\section{Best occupancy for measuring light with binary microcells}

A large array of $N$ binary microcells measures the strength of a Poisson light pulse with the smallest relative error when it receives on average 1.594 detections per cell. The relative error for one pulse is then $1.24/\sqrt{N}$. Both numbers follow from the four premises below, which define the model of a silicon photomultiplier used here.

\subsection{Premises and conventions}

\begin{enumerate}
\item \emph{Poisson light.} The number $n$ of photons that reach the array in one pulse follows a Poisson distribution with mean $\mu>0$. The mean is the unknown to be measured, and different pulses are statistically independent.
\item \emph{Uniform, independent detection.} Each photon, independently of the others, produces a detection with a known probability $\eta$, and a detection is equally likely to lie in any of the $N$ cells. A detection is an event that would start an avalanche in a ready cell. The efficiency $\eta$ includes the fill factor.
\item \emph{Binary response.} All cells are ready when the pulse arrives. A cell fires once if it receives one or more detections, and it does not recover before the pulse ends.
\item \emph{No other signal.} There are no dark counts, no cross-talk and no afterpulses. The readout delivers the number $K$ of fired cells without error.
\end{enumerate}

We call the mean number of detections per cell the \emph{occupancy},
\begin{equation}
a=\frac{\eta\mu}{N}.
\label{eq:occ}
\end{equation}
The occupancy counts all detections, including those in a cell that has already fired, so it can exceed one. For light of wavelength $\lambda$ the mean pulse energy at the array is
\begin{equation}
E=\mu\,\frac{hc}{\lambda}=\frac{Na}{\eta}\,\frac{hc}{\lambda},
\label{eq:energy}
\end{equation}
where $h$ is Planck's constant and $c$ the speed of light. Since $N$, $\eta$ and $\lambda$ are known, estimates of $a$, $\mu$ and $E$ have the same relative error, and we work with $a$. Angle brackets denote an average over pulses, and $\sigma$ denotes a standard deviation. Large-$N$ limits and order symbols in $N$ are taken at fixed $a$.

\subsection{Distribution of the number of fired cells}

Let $n_i$ be the number of detections in cell $i$. The joint distribution of these numbers is fixed by the generating function $G=\langle z_1^{n_1}\cdots z_N^{n_N}\rangle$, in which the $z_i$ are auxiliary variables. By premise 2, one photon is lost with probability $1-\eta$ and then contributes a factor $1$ to the product, or it is detected in cell $i$ with probability $\eta/N$ and contributes a factor $z_i$. Its average factor is
\begin{equation}
g=1-\eta+\frac{\eta}{N}\sum_{i=1}^{N}z_i .
\end{equation}
Because the photons act independently, $n$ of them contribute $g^n$. Averaging over the Poisson distribution of premise 1 gives
\begin{equation}
G=\sum_{n=0}^{\infty}e^{-\mu}\frac{\mu^n}{n!}\,g^n
=e^{\mu(g-1)}
=\prod_{i=1}^{N}e^{a(z_i-1)} .
\label{eq:gen}
\end{equation}
Each factor is the generating function of a Poisson variable of mean $a$. The factorisation shows that the $n_i$ are independent of one another.

By premise 3 a cell stays unfired when $n_i=0$ and fires otherwise. The probabilities of these two outcomes are
\begin{equation}
q=e^{-a},\qquad p=1-e^{-a}.
\label{eq:pq}
\end{equation}
The count $K$ is thus the number of successes in $N$ independent trials, and it has the binomial distribution
\begin{equation}
P(K)=\binom{N}{K}p^{K}q^{N-K}.
\label{eq:binom}
\end{equation}
Each cell contributes a mean $p$ and a variance $p-p^2=pq$. Means add, and so do the variances of independent variables:
\begin{equation}
\langle K\rangle=N\left(1-e^{-a}\right),\qquad
\sigma_K^2=Ne^{-a}\left(1-e^{-a}\right).
\label{eq:sat}
\end{equation}
The first of these relations is the \emph{saturation curve}. Its slope, $d\langle K\rangle/da=Ne^{-a}$, equals the mean number of unfired cells.

\subsection{Inverting the saturation curve}

Setting $\langle K\rangle$ in Eq.~\eqref{eq:sat} equal to the observed count and solving for the occupancy gives the estimate
\begin{equation}
\hat a=-\ln\left(1-\frac{K}{N}\right),\qquad K<N.
\label{eq:est}
\end{equation}
This is also the value of $a$ that makes the observed count most probable. To see this, differentiate the logarithm of Eq.~\eqref{eq:binom}, using $dp/da=q$ and $\ln q=-a$:
\begin{equation}
S\equiv\frac{\partial\ln P}{\partial a}
=\frac{Kq}{p}-(N-K)
=\frac{K-Np}{p}.
\label{eq:score}
\end{equation}
As $a$ rises, so does $p$. The derivative $S$ is positive while $p<K/N$ and negative once $p>K/N$, so $P$ is largest at $p=K/N$, which is Eq.~\eqref{eq:est}.

If all cells fire, $S$ is positive for every $a$ and the logarithm in Eq.~\eqref{eq:est} diverges. This outcome has the nonzero probability $p^N$, so the estimate needs a further convention in order to have a finite mean and variance. For $K=N$ we replace the number of unfired cells by $1/2$, which gives $\hat a=\ln(2N)$. The probability $p^N$ falls exponentially with $N$, and the convention therefore leaves the large-$N$ limit unchanged.

\subsection{Relative error of the estimate}

Let $x$ be the relative deviation of the number of unfired cells from its mean, so that $N-K=Nq(1+x)$. Substitution into Eq.~\eqref{eq:est} gives
\begin{equation}
\hat a-a=-\ln(1+x),\qquad K<N.
\label{eq:dev}
\end{equation}
It is convenient to abbreviate the odds that a cell fires as
\begin{equation}
s=\frac{p}{q}=e^{a}-1 .
\end{equation}
The deviation $x$ is the average of $N$ independent single-cell variables $y_i$, where $y_i=1/q-1=s$ for an unfired cell and $y_i=-1$ for a fired one. Using $qs=p$ and $p(s+1)=s$, we find
\begin{equation}
\langle y\rangle=qs-p=0,\qquad
\langle y^2\rangle=qs^2+p=s,\qquad
\langle x^2\rangle=\frac{s}{N}.
\label{eq:second}
\end{equation}

The $y_i$ are independent, identically distributed and of finite variance, so by the central limit theorem $\sqrt{N}\,x$ tends to a normal variable of mean zero and variance $s$. The deviation $x$ is thus of order $N^{-1/2}$. In $-\ln(1+x)=-x+x^2/2-\cdots$ the quadratic term is of order $1/N$, and it still tends to zero after multiplication by $\sqrt{N}$. Hence $\sqrt{N}\,(\hat a-a)$ tends to a normal variable of the same variance $s$. Dividing the resulting standard deviation $\sqrt{s/N}$ of the estimate by $a$ gives the large-$N$ relative error
\begin{equation}
\varepsilon(a)=\frac{1}{a}\sqrt{\frac{e^{a}-1}{N}} .
\label{eq:err}
\end{equation}
By Eq.~\eqref{eq:sat}, the same expression is the noise of the count divided by the slope of the saturation curve and by $a$:
\begin{equation}
\frac{\sigma_K}{a\,d\langle K\rangle/da}
=\frac{\sqrt{Npq}}{aNq}
=\varepsilon(a).
\label{eq:slope}
\end{equation}

To separate shot noise from saturation, consider the total number of detections, which by Eq.~\eqref{eq:gen} is a Poisson variable of mean $Na$. Its relative standard deviation is $1/\sqrt{Na}$. Equation~\eqref{eq:err} can be written as
\begin{equation}
\varepsilon^2=\frac{F(a)}{Na},\qquad
F(a)=\frac{e^a-1}{a}=1+\frac{a}{2}+\frac{a^2}{6}+\cdots .
\label{eq:excess}
\end{equation}
The factor $F$ is the excess variance caused by the binary response. It tends to one as $a\to0$ and rises with $a$, since all coefficients of its series are positive. More light therefore lowers the shot-noise factor $1/(Na)$ and raises the saturation factor $F$.

\subsection{The best occupancy}

At fixed $N$, minimising $\varepsilon$ is the same as minimising
\begin{equation}
f(a)=N\varepsilon^2=\frac{e^a-1}{a^2}
=\frac{1}{a}+\frac{1}{2}+\frac{a}{6}+\frac{a^2}{24}+\cdots .
\label{eq:f}
\end{equation}
For $a>0$ every term of this series is convex, and the first is strictly convex. In addition, $f$ diverges both as $a\to0$ and as $a\to\infty$. It follows that $f$ has a single stationary point, which is its minimum. The derivative is
\begin{equation}
f'(a)=\frac{ae^a-2(e^a-1)}{a^3}
=\frac{e^a}{a^3}\left[a-2\left(1-e^{-a}\right)\right],
\end{equation}
so the best occupancy $a_*$ is the positive root of
\begin{equation}
a_*=2\left(1-e^{-a_*}\right).
\label{eq:cond}
\end{equation}
This condition contains neither $N$ nor $\eta$.

To solve it, subtract 2 from both sides and multiply by $e^{a_*-2}$:
\begin{equation}
(a_*-2)\,e^{a_*-2}=-2e^{-2}.
\end{equation}
The equation $we^w=-2e^{-2}$ has two real solutions, because its right side lies between $-1/e$ and zero. The solution $w=-2$ corresponds to $a=0$ and is excluded. The other has $w>-1$ and is by definition the value of the principal branch $W_0$ of the Lambert function. Therefore
\begin{equation}
a_*=2+W_0\!\left(-2e^{-2}\right)=1.594.
\label{eq:astar}
\end{equation}

Equation~\eqref{eq:cond} also gives the probabilities and the odds at the optimum:
\begin{equation}
p_*=\frac{a_*}{2},\qquad
q_*=\frac{2-a_*}{2},\qquad
s_*=\frac{a_*}{2-a_*}.
\label{eq:pstar}
\end{equation}
On average 79.7\% of the cells fire there, so the operating point can be recognised from the mean count without knowledge of $\eta$. Inserting $s_*$ into $f=s/a^2$ gives $f(a_*)=1/[a_*(2-a_*)]$, and the smallest relative error is
\begin{equation}
\varepsilon_{\min}=\frac{1}{\sqrt{N\,a_*(2-a_*)}}
=1.243\,\frac{1}{\sqrt{N}} .
\label{eq:min}
\end{equation}
The excess factor at this point is $F(a_*)=1/(2-a_*)=2.46$.

\subsection{Width of the minimum and choice of attenuation}

The cost of missing the optimum follows from the logarithmic derivatives of Eq.~\eqref{eq:err}:
\begin{equation}
\frac{d\ln\varepsilon}{d\ln a}=\frac{a}{2p}-1,\qquad
\frac{d^2\ln\varepsilon}{d(\ln a)^2}=\frac{a}{2p}-\frac{a^2q}{2p^2}.
\end{equation}
At the optimum $a_*=2p_*$, so the first derivative vanishes and the second equals $1-2q_*=a_*-1$. With $u=\ln(a/a_*)$, Taylor's theorem gives
\begin{equation}
\frac{\varepsilon}{\varepsilon_{\min}}=1+\frac{a_*-1}{2}\,u^2+O(u^3).
\end{equation}
For a finite tolerance $\delta$, the condition $\varepsilon\le(1+\delta)\,\varepsilon_{\min}$ is the same as $f(a)\le(1+\delta)^2f(a_*)$. By convexity it holds on a single interval. For a tolerance of 10\%, solving numerically for the two ends gives
\begin{equation}
0.838\le a\le 2.64,
\label{eq:window}
\end{equation}
which spans a factor of 3.15 in light level.

An attenuator that passes each photon independently with probability $t$ replaces $\eta$ by $t\eta$ in premise 2, and hence $a$ by $ta$. If the unattenuated occupancy exceeds $a_*$, the choice $t=a_*/a$ brings the error down to $\varepsilon_{\min}$, although photons are discarded. If it is below $a_*$, attenuation raises the error, because $f$ decreases with $a$ in that range.

The optimum refers to a fixed number of cells and an adjustable light level. When the light and the efficiency are fixed instead, $Na=\eta\mu$ is constant, and Eq.~\eqref{eq:excess} gives $\varepsilon^2=F(a)/(\eta\mu)$. Adding cells then lowers $a$ and $F$, and the error falls towards the shot-noise value $1/\sqrt{\eta\mu}$.

\subsection{A bound on other ways of processing the output}

Let $T$ be any quantity computed from the pattern of fired cells, and let its calibration curve $m(a)=\langle T\rangle$ have a nonzero slope. As in Eq.~\eqref{eq:slope}, define its relative error referred to the input as $\sigma_T/(a|m'|)$. A particular pattern with $K$ fired cells has probability $p^Kq^{N-K}$, whose logarithmic derivative is the quantity $S$ of Eq.~\eqref{eq:score}. From Eq.~\eqref{eq:sat},
\begin{equation}
\langle S\rangle=0,\qquad
\langle S^2\rangle=\frac{Npq}{p^2}=\frac{N}{s}.
\end{equation}
The mean $m$ is a finite sum over patterns and can be differentiated term by term:
\begin{equation}
m'(a)=\langle TS\rangle=\langle (T-m)\,S\rangle .
\end{equation}
The Cauchy--Schwarz inequality then gives $m'^2\le\sigma_T^2\,N/s$, or
\begin{equation}
\frac{\sigma_T}{a\,|m'(a)|}\ge\frac{1}{a}\sqrt{\frac{s}{N}}=\varepsilon(a).
\label{eq:bound}
\end{equation}
This is the Cram\'er--Rao bound for the array. It holds for every $N$, and by Eq.~\eqref{eq:slope} the choice $T=K$ attains it. Under premises 1 to 4, neither another linearisation of the count nor a record of which cells fired can bring the input-referred error below $\varepsilon_{\min}$.

\subsection{Corrections for a finite number of cells}

For finite $N$ we measure the accuracy of $\hat a$ by its relative root-mean-square error, defined by
\begin{equation}
\varepsilon_{\mathrm{rms}}^2=\frac{1}{a^2}\sum_{K=0}^{N}P(K)\,\bigl[\hat a(K)-a\bigr]^2 ,
\label{eq:sum}
\end{equation}
with $\hat a(N)=\ln(2N)$ as agreed above. Its expansion in $1/N$ needs the higher moments of $x$. When a power of $x=\sum_i y_i/N$ is multiplied out, any term in which some cell appears just once averages to zero. With $\langle y^3\rangle=qs^3-p=s(s-1)$, the remaining terms give
\begin{equation}
\langle x^3\rangle=\frac{s(s-1)}{N^2},\qquad
\langle x^4\rangle=\frac{N\langle y^4\rangle+3N(N-1)s^2}{N^4}
=\frac{3s^2}{N^2}+O(N^{-3}).
\label{eq:moments}
\end{equation}
The same counting shows that $\langle x^5\rangle$ and $\langle x^6\rangle$ are of order $N^{-3}$.

For $|x|\le1/2$ we may expand Eq.~\eqref{eq:dev} and its square with bounded remainders:
\begin{equation}
\begin{aligned}
\hat a-a&=-x+\tfrac12x^2-\tfrac13x^3+O(x^4),\\
(\hat a-a)^2&=x^2-x^3+\tfrac{11}{12}x^4-\tfrac56x^5+O(x^6).
\end{aligned}
\end{equation}
Hoeffding's inequality for independent bounded variables limits the probability of $|x|>1/2$ to at most $2\exp(-Nq^2/2)$. Since $|\hat a-a|\le a+\ln(2N)$ and $x$ is bounded, those outcomes contribute less than any power of $1/N$ as $N\to\infty$. Averaging the first expansion with Eqs.~\eqref{eq:second} and \eqref{eq:moments} gives the bias,
\begin{equation}
\langle\hat a\rangle-a=\frac{s}{2N}+O(N^{-2}).
\label{eq:bias}
\end{equation}
Averaging the second gives
\begin{equation}
\begin{aligned}
\langle(\hat a-a)^2\rangle
&=\frac{s}{N}-\frac{s(s-1)}{N^2}+\frac{11s^2}{4N^2}+O(N^{-3})\\
&=\frac{s}{N}\left[1+\frac{4+7s}{4N}+O(N^{-2})\right].
\end{aligned}
\end{equation}
Taking the square root and dividing by $a$, we obtain
\begin{equation}
\varepsilon_{\mathrm{rms}}=\varepsilon(a)\left[1+\frac{4+7s}{8N}+O(N^{-2})\right].
\label{eq:rms}
\end{equation}
Thus Eq.~\eqref{eq:err} is the leading term of the root-mean-square error. The correction grows with $s/N=p/(Nq)$, that is, as the mean number $Nq$ of unfired cells shrinks.

By premise 1, a series of $L$ pulses with the same mean $\mu$ supplies $LN$ independent single-cell trials. Adding the counts and inverting once therefore replaces $N$ by $LN$ in Eqs.~\eqref{eq:est}, \eqref{eq:err} and \eqref{eq:bias}. The relative error becomes $\varepsilon/\sqrt{L}$ and the leading bias $s/(2LN)$. Averaging $L$ separately inverted readings leaves the bias of Eq.~\eqref{eq:bias} unchanged, so the counts should be added before the inversion.

\subsection{Numerical illustration: monitoring a pulsed diode}

An array of $N=400$ cells monitors a diode that emits pulses at a wavelength of 450 nm. We treat the arrangement as a model system that obeys premises 1 to 4, with an assumed detection efficiency $\eta=0.3$ and an assumed mean emitted pulse energy of 100 fJ. An optical tap spreads an adjustable fraction of each pulse uniformly over the array. The photon numbers, energies and tap fraction below are results of this model.

\paragraph{Setting the light level.}
The optimum calls for $Na_*=637$ detections per pulse on average. By Eq.~\eqref{eq:occ} this takes a mean of $\mu=2125$ photons at the array. Each photon carries $hc/\lambda=2.76$ eV, so Eq.~\eqref{eq:energy} gives a pulse energy of 0.938 fJ. The tap should therefore pass 0.938\% of the emitted light.

\paragraph{Error of one pulse.}
From Eq.~\eqref{eq:sat}, the mean count is 318.7 cells and its standard deviation is 8.05 cells. The probability that all cells fire is given by $\log_{10}p_*^N=-39.5$. Equation~\eqref{eq:min} gives a relative error of 6.21\%, which is the shot-noise value of 3.96\% multiplied by $\sqrt{F(a_*)}=1.57$. By Eq.~\eqref{eq:window}, $\varepsilon$ stays within 10\% of its minimum for pulse energies at the array between 0.493 fJ and 1.56 fJ.

\paragraph{Effect of the finite array.}
The table lists the large-$N$ error, the corrected error and the numerically evaluated binomial sum for five occupancies.

\begin{center}
\begin{tabular}{ccccc}
\hline
$a$ & $\langle K\rangle$ & $\varepsilon$ (\%) & $\varepsilon_{\mathrm{rms}}$ (\%) & $\varepsilon_{\mathrm{rms}}$ (\%)\\
 & Eq.~\eqref{eq:sat} & Eq.~\eqref{eq:err} & Eq.~\eqref{eq:rms} & Eq.~\eqref{eq:sum}\\
\hline
0.2 & 72.5 & 11.76 & 11.78 & 11.78\\
0.8 & 220.3 & 6.92 & 6.95 & 6.95\\
1.594 & 318.7 & 6.21 & 6.27 & 6.28\\
3 & 380.1 & 7.28 & 7.59 & 7.63\\
4 & 392.7 & 9.15 & 10.24 & 10.65\\
\hline
\end{tabular}
\end{center}

In all three error columns the smallest entry is the one at $a_*$. There Eq.~\eqref{eq:rms} agrees with the sum to better than one part in a thousand. Minimising Eq.~\eqref{eq:rms} with its $1/N$ term included moves the best occupancy to 1.55, and it changes the error by less than one part in a thousand of its value. In the last row, where on average 7.3 cells remain unfired, the sum exceeds $\varepsilon$ by a factor of 1.16.

How sharp is the optimum, and where does the finite size of the array matter? The figure shows the relative error against occupancy for $N=400$: $\varepsilon$ follows the shot-noise value in weak light, passes through a broad minimum at $a_*$ and rises as the cells saturate, staying below the horizontal line for $\delta=10$\% between $a=0.838$ and $a=2.64$. The corrected error of Eq.~\eqref{eq:rms} and the five binomial sums of the table lie close to $\varepsilon$ up to the optimum and rise clearly above it only at high occupancy, where few cells remain unfired.

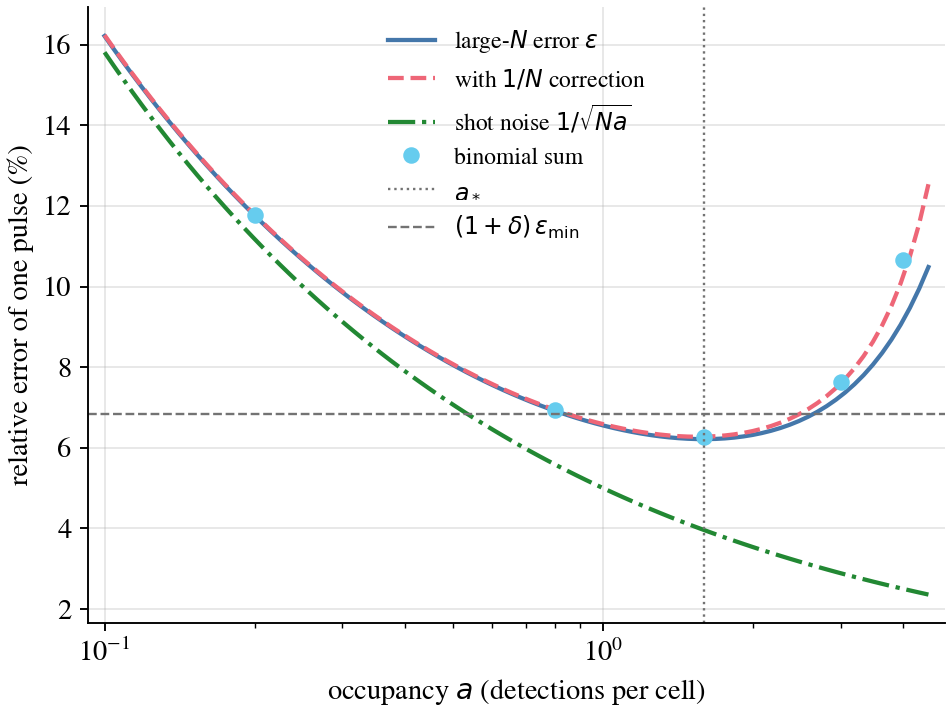

\paragraph{Reading the monitor.}
Suppose that one pulse fires 310 cells. Equation~\eqref{eq:est} gives $\hat a=1.49$, which lies inside the interval of Eq.~\eqref{eq:window}. Equations~\eqref{eq:energy} and \eqref{eq:err}, evaluated at this estimate, give a mean pulse energy at the array of 0.878 fJ with a standard error of 0.055 fJ.

To reach a relative error of 1\% at the best occupancy, $\varepsilon_{\min}/\sqrt{L}$ must not exceed that value, which requires adding the counts of at least $L=39$ pulses. The leading relative bias $s_*/(2Na_*)$ of a single pulse is 0.308\%, and adding these counts before the inversion reduces it to 0.0079\%.